# Acid-generator excitation yield from the electron degradation spectrum

**The result.** An electron starts at energy $E_0$ in a resist film. The film holds $c$ acid-generator molecules per unit volume, with event cross-section $\sigma(E)$ and threshold $E_{th}$. If the electron loses energy continuously at the rate $S(E)$ per unit path, its own mean number of acid-generator events is

$$G(E_0)=c\int_{E_{th}}^{E_0}\frac{\sigma(E)}{S(E)}\,dE .$$

With all its secondaries, of source spectrum $n_s(T;E_0)$, the mean number is

$$N(E_0)=G(E_0)+\int_{E_{th}}^{E_0}n_s(T;E_0)\,G(T)\,dT .$$

The comments below take these two lines phrase by phrase.

## Premises and conventions

- Energies are kinetic energies of electrons in the film. $E$ is the current energy of an electron, $T$ the energy at which a secondary starts.
- An "event" is an inelastic encounter that excites or ionises one acid-generator molecule. $\sigma(E)$ is its cross-section per molecule, and $\sigma(E)=0$ for $E\le E_{th}$.
- The film is homogeneous, and $c$ stays constant: events do not use up the generator.
- Every electron path above $E_{th}$ lies inside the film.
- $S(E)=-dE/ds$ is positive for $E_{th}\le E\le E_0$. It includes the losses to all channels, and $s$ is measured along the path.
- Continuous slowing down: $E$ is a definite, falling function of $s$.
- $N$ and $G$ are mean counts per starting electron. They are not probabilities and may exceed one.

## Comment 1. On "$c\,\sigma$": why path length is the right measure

Take a piece of path $ds$ so short that $E$ hardly changes on it. A generator molecule suffers an event if its centre lies in the cylinder of base $\sigma(E)$ and length $ds$. That cylinder has volume $\sigma\,ds$ and holds $c\,\sigma\,ds$ molecules on average. The mean number of events on this piece is therefore

$$dG=c\,\sigma(E)\,ds .$$

Means add whether or not the pieces are statistically independent, so the mean for the whole path is the integral of $dG$.

The direction of flight does not enter. Elastic scattering bends the path and so changes the depth reached, but in a homogeneous film it leaves $c\,\sigma\,ds$ as it was. The length that counts is the length travelled, not the depth.

## Comment 2. On "$dE/S$": from path to energy

Since $E(s)$ falls steadily, each energy between $E_{th}$ and $E_0$ is passed once. The path spent between $E$ and $E-dE$, with $dE>0$, is

$$ds=\frac{dE}{S(E)} .$$

The minus sign in $S=-dE/ds$ is absorbed when the limits are put in rising order:

$$G=\int c\,\sigma\,ds=\int_{E_0}^{E_{th}}c\,\sigma(E)\left(-\frac{dE}{S(E)}\right)=c\int_{E_{th}}^{E_0}\frac{\sigma(E)}{S(E)}\,dE .$$

The path length per unit energy interval is called the degradation spectrum $y(E)$. For one electron without secondaries it is $y(E)=1/S(E)$ below $E_0$ and zero above. Its unit is length per energy. With $c$ in inverse volume and $\sigma$ in area, $c\,\sigma\,y\,dE$ is a pure number, as a count must be.

## Comment 3. On "continuous": what the limit replaces

Let an electron lose a fixed energy $\varepsilon$ in every inelastic collision, with mean free path $\lambda(E)$ between such collisions. Then $S=\varepsilon/\lambda$. The electron occupies the levels $E_k=E_0-k\varepsilon$, and its mean path at level $k$ is $\lambda(E_k)=\varepsilon/S(E_k)$. By Comment 1 the mean number of events is

$$\sum_k c\,\sigma(E_k)\,\lambda(E_k)=\sum_k \frac{c\,\sigma(E_k)}{S(E_k)}\,\varepsilon .$$

This is a Riemann sum of the integral for $G$. For a continuous integrand it tends to $G$ as $\varepsilon\to0$ at fixed $S$.

A linear integrand shows the rate. Put $c\,\sigma/S=\beta\,(E-E_{th})$ and divide $D=E_0-E_{th}$ into $n$ steps. The sum is

$$\beta\sum_{k=0}^{n-1}\left(D-\frac{kD}{n}\right)\frac{D}{n}=\frac{\beta D^2}{2}\left(1+\frac1n\right),$$

while the integral is $\beta D^2/2$. In this example the discrete count exceeds the continuous one by the fraction $1/n$.

## Comment 4. On "$S$": one channel above, all channels below

The numerator holds one channel and the denominator all of them. The energy lost in an event does not appear by itself, because it is already part of $S$.

This fixes an upper bound. Each event costs at least $E_{th}$, so the generator's share of the stopping power is at least $c\,\sigma E_{th}$, and it cannot exceed the whole:

$$c\,\sigma(E)\,E_{th}\le S(E)\quad\Rightarrow\quad G(E_0)\le\frac{E_0-E_{th}}{E_{th}} .$$

It also fixes the meaning of "proportional to $c$". $G$ doubles with $c$ if $S$ is held fixed. If the added generator changes $S$, the new $S$ must be put into the integral.

## Comment 5. On "source spectrum": how many secondaries start at $T$

Let $w(E,T)\,dT\,ds$ be the mean number of secondaries that an electron of energy $E$ sets free on $ds$ with starting energies in $dT$. Division by $S$ turns this into a number per unit energy loss of the parent:

$$\kappa(E,T)=\frac{w(E,T)}{S(E)} .$$

Of the two electrons that leave an ionising collision, the slower one is named the secondary. If the collision costs a binding energy $B$, the faster one keeps $E-B-T$. The condition $T\le E-B-T$ gives

$$T\le\frac{E-B}{2},\qquad\text{or}\qquad E\ge 2T+B .$$

Adding the contributions along the slowing-down of the parent gives the first-generation source spectrum

$$n_1(T;E_0)=\int_{2T+B}^{E_0}\kappa(E,T)\,dE .$$

It vanishes for $T>(E_0-B)/2$.

## Comment 6. On "the same integral": its upper limit moves

A secondary that starts at $T$ obeys the same premises as the beam electron. Its own yield is thus the same integral, but it runs up to $T$:

$$G(T)=c\int_{E_{th}}^{T}\frac{\sigma(E)}{S(E)}\,dE,\qquad G(T)=0\ \text{ for }\ T\le E_{th} .$$

The first generation contributes $N_1=\int n_1(T;E_0)\,G(T)\,dT$.

No energy is counted twice. $S$ does contain the energy handed to secondaries, but $G(E_0)$ counts encounters of the parent with generator molecules, and $G(T)$ counts encounters of the secondary. The two sets of encounters have no member in common.

## Comment 7. On "all its secondaries": two correct sums and one wrong one

Secondaries of a secondary follow by applying $n_1$ again:

$$n_{m+1}(T;E_0)=\int n_m(T';E_0)\,n_1(T;T')\,dT',\qquad n_s=\sum_{m\ge1}n_m .$$

Every electron of every generation contributes its own $G(T)$, which gives the second line of the result.

The same events can be grouped by first-generation ancestor. An ancestor that starts at $T$ brings its own events and those of all its descendants, together $N(T)$:

$$N(E_0)=G(E_0)+\int n_1(T;E_0)\,N(T)\,dT .$$

So $n_s$ goes with $G$, and $n_1$ goes with $N$. The pairing of $n_s$ with $N$ would count later generations repeatedly.

The sum over generations ends. The largest starting energy obeys $T_{m+1}=(T_m-B)/2$ with $T_0=E_0$. Adding $B$ to both sides gives $T_{m+1}+B=(T_m+B)/2$, hence

$$T_m=\frac{E_0+B}{2^m}-B .$$

Generation $m$ can cause events if $T_m>E_{th}$, that is, if $2^m<(E_0+B)/(E_{th}+B)$.

## Comment 8. On "degradation spectrum": the cascade in one function

Let $M(E)$ be the mean number of electrons, the beam electron included, that start above $E$:

$$M(E)=1+\int_E^{E_0}n_s(T;E_0)\,dT\qquad(E<E_0).$$

Each of them slows through $E$ once and spends the path $dE/S(E)$ there. The degradation spectrum of the whole cascade is therefore

$$y(E)=\frac{M(E)}{S(E)},\qquad N(E_0)=c\int_{E_{th}}^{E_0}\sigma(E)\,y(E)\,dE .$$

To see that this is the earlier result, insert $M$ and exchange the order of integration. The integrand is nowhere negative, so Tonelli's theorem permits the exchange. The region $E_{th}<E<T<E_0$ is described either way:

$$c\int_{E_{th}}^{E_0}\frac{\sigma(E)}{S(E)}\int_E^{E_0}n_s\,dT\,dE=\int_{E_{th}}^{E_0}n_s\left[c\int_{E_{th}}^{T}\frac{\sigma(E)}{S(E)}\,dE\right]dT .$$

The bracket is $G(T)$, and the term $1$ in $M$ gives $G(E_0)$.

## Comment 9. A model film in which the integrals can be done

The setting is a sulfonium salt in a novolac film, met by a beam electron of 1000 eV. The film is represented by a model whose functions and parameters are assumed, so the numbers that follow belong to the model.

**Cross-section and stopping power.** The assumed forms are

$$\sigma(E)=4\sigma_m\frac{E_{th}(E-E_{th})}{E^2}\ \ (E>E_{th}),\qquad S(E)=4S_m\frac{JE}{(E+J)^2} .$$

The first has its maximum $\sigma_m$ at $E=2E_{th}$, the second its maximum $S_m$ at $E=J$. The assumed parameters are:

| Parameter | Assumed value |
|---|---|
| generator density $c$ | 0.2 nm⁻³ |
| threshold $E_{th}$ | 8 eV |
| peak cross-section $\sigma_m$ | 0.3 nm² |
| peak stopping power $S_m$ | 45 eV/nm |
| energy of that peak $J$ | 120 eV |
| binding energy $B$ | 10 eV |
| secondary strength $a$ (below) | 0.2 |

**Own yield.** The quotient is

$$\frac{c\,\sigma}{S}=C\,\frac{(E-E_{th})(E+J)^2}{E^3},\qquad C=\frac{c\,\sigma_mE_{th}}{S_mJ} .$$

Multiplying out the numerator and dividing by $E^3$ gives

$$\frac{c\,\sigma}{S}=C\left[1+\frac{2J-E_{th}}{E}+\frac{J(J-2E_{th})}{E^2}-\frac{J^2E_{th}}{E^3}\right].$$

Term-by-term integration from $E_{th}$ to $T$ yields

$$G(T)=C\Big[T-E_{th}+(2J-E_{th})\ln\frac{T}{E_{th}}+J(J-2E_{th})\Big(\frac1{E_{th}}-\frac1T\Big)-\frac{J^2E_{th}}{2}\Big(\frac1{E_{th}^2}-\frac1{T^2}\Big)\Big].$$

**Why the lower limit matters.** The path travelled above threshold is

$$L=\int_{E_{th}}^{E_0}\frac{dE}{S}=\frac{1}{4S_mJ}\left[\frac{E_0^2-E_{th}^2}{2}+2J(E_0-E_{th})+J^2\ln\frac{E_0}{E_{th}}\right].$$

If the lower limit were moved to zero, the logarithm would diverge. The yield stays finite because $\sigma$ vanishes below $E_{th}$: path travelled there causes no events.

**Secondaries.** The assumed number per unit energy loss of the parent is

$$\kappa(E,T)=\frac{a}{(T+B)^2},\qquad 0\le T\le\frac{E-B}{2} .$$

It does not depend on $E$ inside its range, so Comment 5 gives at once

$$n_1(T;E_0)=\frac{a\,(E_0-2T-B)}{(T+B)^2} .$$

Integration from $E$ to $(E_0-B)/2$ gives the number of first-generation electrons that start above $E$:

$$M_1(E)=a\left[\frac{E_0+B}{E+B}-2-2\ln\frac{E_0+B}{2(E+B)}\right].$$

**Energy budget.** Each secondary costs its parent $T+B$. The fraction of the parent's loss spent in this way is

$$\int_0^{(E-B)/2}(T+B)\,\kappa\,dT=a\ln\frac{E+B}{2B} ,$$

which rises with $E$ and reaches 0.784 at $E_0$. Generator events at their minimum cost take the fraction $c\,\sigma E_{th}/S$. With $v=E_{th}/E$ and $k=J/E_{th}$ this is

$$\frac{c\,\sigma E_{th}}{S}=CE_{th}\,(1-v)(1+kv)^2 .$$

For $k>1/2$ its maximum lies at $v=(2k-1)/(3k)$ and equals $CE_{th}\cdot 4(k+1)^3/(27k)$, here 0.0288. Even the sum of the two maxima is below one, so the assumed parameters do not overdraw $S$.

## Comment 10. The numerical illustration

**Beam electron.** It travels $L=$ 37.4 nm above threshold and causes $G(E_0)=$ 0.245 events on average.

**Number of generations.** The ratio $(E_0+B)/(E_{th}+B)$ is 56.1. It lies between $2^5$ and $2^6$, so by Comment 7 the fifth generation is the last that can cause events.

**First generation.** The beam electron sets free $M_1(0)=$ 18.2 secondaries on average, counted from zero starting energy. Many of them start too low to matter; the weight $G(T)$ removes those below $E_{th}$.

**Further generations.** Let $N_m(E)$ be the yield of generation $m$ when the first electron starts at $E$, with $N_0=G$. Grouping by first-generation ancestor gives

$$N_{m+1}(E)=\int_{E_{th}}^{(E-B)/2}\frac{a\,(E-2T-B)}{(T+B)^2}\,N_m(T)\,dT .$$

Put $u=E+B$ and $x=T+B$. Then $E-2T-B=u-2x$, and with $dx=x\,d(\ln x)$

$$N_{m+1}=a\int\left(\frac ux-2\right)N_m\,d(\ln x),\qquad E_{th}+B\le x\le\frac u2 .$$

On the grid $x_i=(E_{th}+B)\,e^{ih}$, with $Q$ equal intervals $h$ of $\ln x$ up to $E_0+B$, the trapezoidal rule becomes

$$N_{m+1,i}=a\,h\sum_j\max\!\left(e^{(i-j)h}-2,\,0\right)N_{m,j} .$$

No half-weights are needed. At the lower end $N_m=0$, and at the upper end $u/x-2=0$.

With $Q=$ 100 the contributions to $N(E_0)$ are:

| Source | Highest starting energy (eV) | Mean events |
|---|---|---|
| beam electron | 1000 | 0.245 |
| generation 1 | 495 | 0.461 |
| generation 2 | 242 | 0.0303 |
| generations 3 to 5 | 116 | 1.81 × 10⁻⁴ |
| **total** $N(E_0)$ | | **0.737** |

Halving $Q$ changes the total by less than one part in a thousand. The entries for generations 1 and 2 also agree, within a few parts in a thousand, with direct integration over $T$.

**Reading the table.** The first generation alone causes more events than the beam electron. Secondaries of all generations supply the fraction 0.667 of the total, so in this model the integral $G(E_0)$ by itself would miss most of the yield. The beam electron's energy divided by the total yield is 1360 eV per event.

The comparison of the first generation with the beam electron, made in the table for a single starting energy, is extended here to other values of $E_0$. The plot shows $G(E_0)$ and the first-generation yield $N_1(E_0)$, with all film parameters held at the values assumed in Comment 9. At low $E_0$ the beam electron causes more events, but $N_1$ rises more steeply and overtakes $G$ before $E_0$ reaches the 1000 eV of the table.

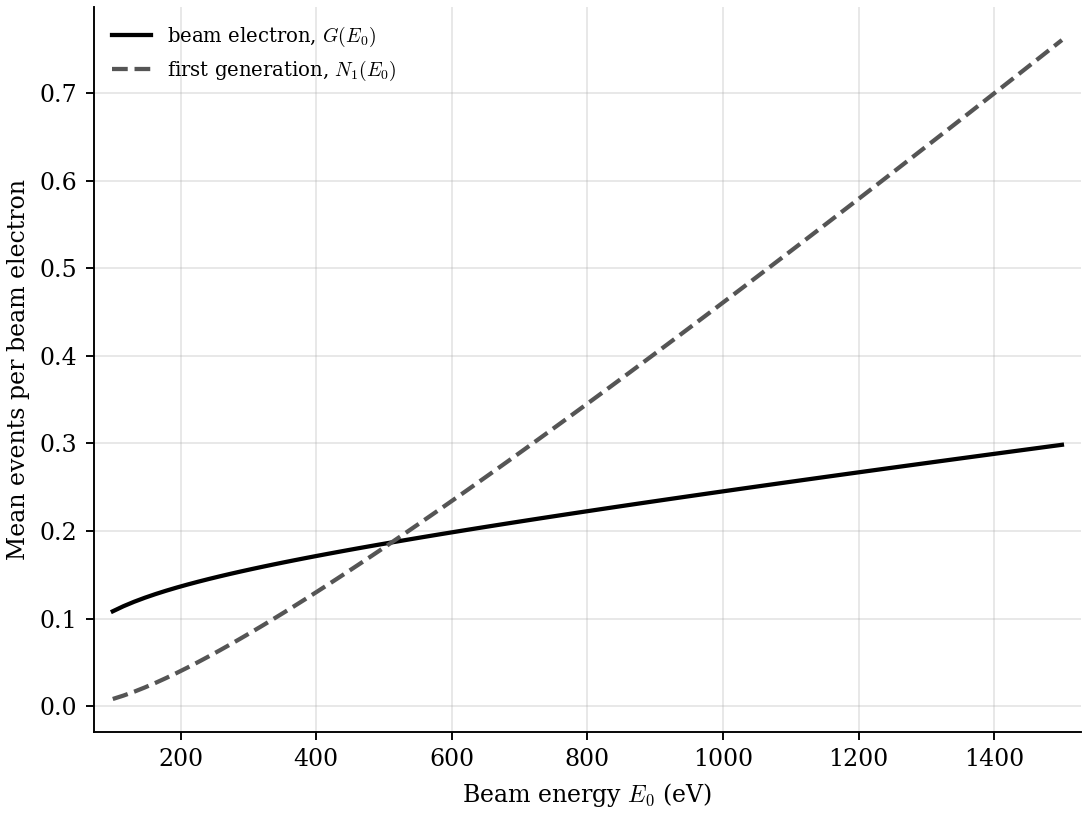

If each event releases an acid with probability $\phi$, the mean number of acids per beam electron is $\phi N(E_0)$. For the model film with a beam electron of 1000 eV, $N(E_0)=$ 0.737.